Finding the magic wavelength of a semiconductor defect from three light shifts

A laser tuned away from the transitions of a defect shifts the defect's energy levels. This is the ac Stark shift. A wavelength at which two levels shift equally, so that the line between them stays in place, is called magic. We derive the shift, infer a defect's parameters and magic wavelength from three readings, and follow the reading errors into the results.

1. The data

Take a model point defect in a wide-gap semiconductor, with a sharp line between a lower state a and an upper state b. A laser produces the field E₀ cos ωt at the defect. The local amplitude E₀ = 5.0 × 10⁶ V/m is the same at each vacuum wavelength λ. The shift S is the line frequency with the laser on minus that with the laser off. The readings are made up for this exercise and rounded as data are.

Reading 1: λ = 1064 nm, S = 30.6 MHz
Reading 2: λ = 850 nm, S = 10.6 MHz
Reading 3: λ = 750 nm, S = −47.8 MHz
Reading 4: λ = 780 nm, S = −16.4 MHz

Each reading has an independent standard error σ = 0.3 MHz. The calibration of E₀ has a separate standard error of 2%, common to all readings. Readings 1 to 3 will fix the parameters, and reading 4 is kept as a check.

2. Isolating the phase

Assume electric dipole coupling without damping:

H = H₀ + V, with V = −μE₀ cos ωt,

where μ is the dipole operator along the field. H₀ has orthonormal eigenstates |n⟩ with energies Wₙ. We follow one of them, |0⟩, which stands for a or b, and take it to be nondegenerate with ⟨0|μ|0⟩ = 0. Define the gaps Δₙ = Wₙ − W₀, the dipole elements dₙ = ⟨n|μ|0⟩ and the photon energy ε = ħω. We require that no |Δₙ| equals ε or 2ε, and that |dₙ|E₀ is small compared with |Δₙ ± ε|. We work to second order in E₀.

Write the normalized wave function as ψ = exp(−iF/ħ) φ, with F(t) real. The Schrödinger equation iħ ∂ψ/∂t = Hψ becomes

(H − iħ ∂/∂t)φ = Qφ, with Q = dF/dt = ⟨φ|H − iħ ∂/∂t|φ⟩. (1)

The real quantity Q(t) is called the quasienergy. A phase can still be traded between the two factors of ψ, so we fix the split by making ⟨0|φ⟩ real and positive:

φ = N(|0⟩ + Σ cₙ|n⟩), with N = 1/√(1 + Σ|cₙ|²).

The sums exclude n = 0. Projecting (1) on ⟨0| gives

Q = W₀ − E₀ cos ωt Σ dₙ* cₙ − iħ(dN/dt)/N.

Since Q is real and the last term is imaginary,

Q = W₀ − E₀ cos ωt Re Σ dₙ* cₙ. (2)

The cₙ start at first order in E₀, so Q − W₀ starts at second order.

3. Secular terms and the shift

Projecting (1) on ⟨n| gives, at first order,

iħ dcₙ/dt = Δₙcₙ − dₙE₀ cos ωt.

We take the steadily driven state, which is the solution with the period of the field:

cₙ = dₙE₀(Δₙ cos ωt − iε sin ωt)/(Δₙ² − ε²).

The induced dipole is 2 Re Σ dₙ* cₙ = αE₀ cos ωt, with the polarizability

α(ω) = 2 Σ |dₙ|²Δₙ/(Δₙ² − ε²). (3)

Equation (2) now reads Q = W₀ − (1/2)αE₀² cos²ωt. Integrating from F(0) = 0,

F = W₀t − (1/4)αE₀²[t + sin(2ωt)/(2ω)]. (4)

Expanding exp(−iF/ħ) in powers of E₀ would put the term iαE₀²t/(4ħ) into the amplitude of |0⟩. Such a term is called secular: it grows without bound, however weak the field.

The factor φ is free of such growth through second order. N is built from the periodic cₙ. The second-order part of cₙ is driven by Σₘ⟨n|V|m⟩cₘ, which contains the frequencies 0 and ±2ω. Because Δₙ is neither 0 nor ±2ε, that part has a periodic solution too. The growth therefore sits in the phase F, whose mean slope is the period average of Q:

Q̄ = W₀ − (1/4)α(ω)E₀². (5)

With φ periodic for both states, a matrix element between a and b oscillates at (Q̄_b − Q̄_a)/h plus multiples of the laser frequency. The line thus shifts by

S = −(α_b − α_a)E₀²/(4h). (6)

At reading 3, this shift adds one radian to the relative phase of the two states in 1/(2π|S|) = 3.33 ns. After that time the secular term in the expanded relative phase factor has reached magnitude one, whereas the unexpanded factor keeps its unit modulus.

4. Inverting the readings

We assume that the laser polarization does not couple a to b. State b couples to a level u, at a gap Δ from b, through a dipole element of magnitude d. All remaining levels are assumed to add a constant −α_c to α_b − α_a over the range of the data. The unknowns are Δ, d and α_c.

With x = ε² = (hc/λ)², equations (3) and (6) give

S(x) = B − P/(D − x), (7)

where D = Δ², P = d²ΔE₀²/(2h) and B = α_c E₀²/(4h).

The slope between two readings eliminates B:

sᵢⱼ = (Sⱼ − Sᵢ)/(xⱼ − xᵢ) = −P/[(D − xᵢ)(D − xⱼ)].

The ratio of two slopes eliminates P as well: r = s₂₃/s₁₂ = (D − x₁)/(D − x₃). For r ≠ 1 it follows that

D = (r x₃ − x₁)/(r − 1),
P = −s₁₂(D − x₁)(D − x₂),
B = S₁ + P/(D − x₁). (8)

The data give r = 3.714, D = 3.239 eV², P = 54.4 MHz·eV² and B = 59.5 MHz. Since P is positive, Δ is positive and u lies above b. The parameters are

Δ = √D = 1.800 eV,
d = √(2hP/Δ)/E₀ = 0.100 e·nm,
α_c = 4hB/E₀², or α_c/(4πε₀) = 56.7 Å³,

where e is the elementary charge and ε₀ the vacuum permittivity. The shift vanishes at xₘ = D − P/B, so the magic wavelength is

λₘ = hc/√xₘ = 813.0 nm.

The inferred level satisfies the premises of section 2. At all four wavelengths ε < Δ < 2ε, and the largest value of dE₀/(Δ − ε), reached at reading 3, is 0.0034.

5. How the errors carry through

We work to first order in the reading errors δSᵢ. Varying the parameters in (7) gives

δS(x) = q(x)/(D − x)², with q(x) = (D − x)² δB − (D − x) δP + P δD. (9)

The function q is a quadratic in x, and it must equal (D − xᵢ)² δSᵢ at the three readings. Lagrange interpolation then determines it:

q(x) = Σᵢ (D − xᵢ)² δSᵢ (x − xⱼ)(x − xₖ)/[(xᵢ − xⱼ)(xᵢ − xₖ)], (10)

where j and k label the two readings other than i. With primes for derivatives in x, (9) yields

δD = q(D)/P, δP = q′(D), δB = q″/2.

The zero of S moves by −δS(xₘ)/S′(xₘ). Since S′ = −P/(D − x)², this is

δxₘ = q(xₘ)/P.

The errors of the physical quantities follow from their definitions:

δΔ = δD/(2Δ),
δλₘ = −λₘ δxₘ/(2xₘ),
δd/d = δP/(2P) − δD/(4D) − δE₀/E₀,
δα_c/α_c = δB/B − 2δE₀/E₀.

An error in a single reading therefore moves Δ and λₘ at these rates:

Reading 1: 9.63 meV/MHz and 0.867 nm/MHz
Reading 2: −12.9 meV/MHz and −3.36 nm/MHz
Reading 3: 3.30 meV/MHz and −0.190 nm/MHz

Independent errors add in quadrature, so each standard error is σ times the root of the summed squares of the three rates:

Δ = 1.800 ± 0.005 eV,
λₘ = 813.0 ± 1.0 nm.

Reading 2, the nearest of the three to the magic wavelength, supplies 93% of the variance of λₘ.

The field calibration affects neither Δ nor λₘ, because E₀ does not appear in (8). It does affect d and α_c. The readings contribute relative errors of 2.2% to d and 2.2% to α_c, and the calibration raises these to 3.0% and 4.5%.

6. Checking against the fourth reading

At 780 nm, equation (7) predicts S = -16.77 MHz. Equations (9) and (10) give this prediction a standard error of 0.42 MHz. Reading 4 is independent of the other three, so its difference from the prediction has a standard error of 0.52 MHz, the quadrature sum with σ. The difference is 0.37 MHz, less than one standard error. The model with one resolved level and a constant background is thus consistent with the reading that was left out of the inversion.

Where does the magic wavelength lie among the four readings? The plot shows S from equation (7) against λ at E₀ = 5.0 × 10⁶ V/m, with D, P and B fixed by readings 1 to 3, so the curve passes through those three by construction and only reading 4 tests it. The shift falls ever more steeply toward short wavelengths, as the photon energy approaches Δ, and crosses zero between readings 2 and 4, at λₘ = 813.0 nm.

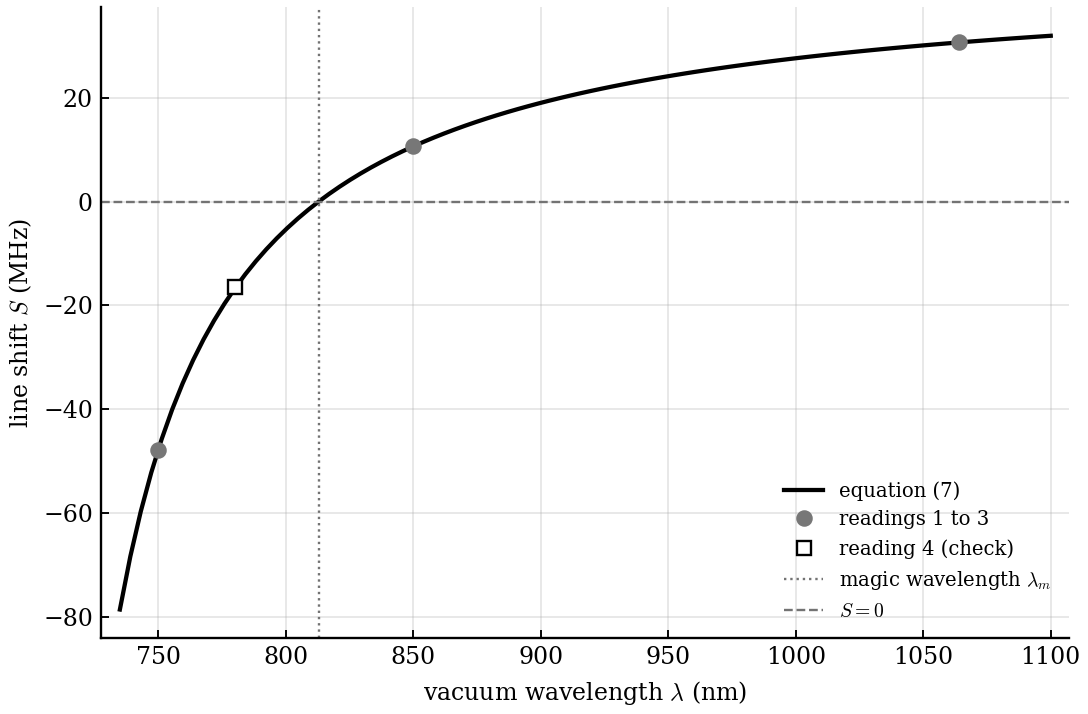

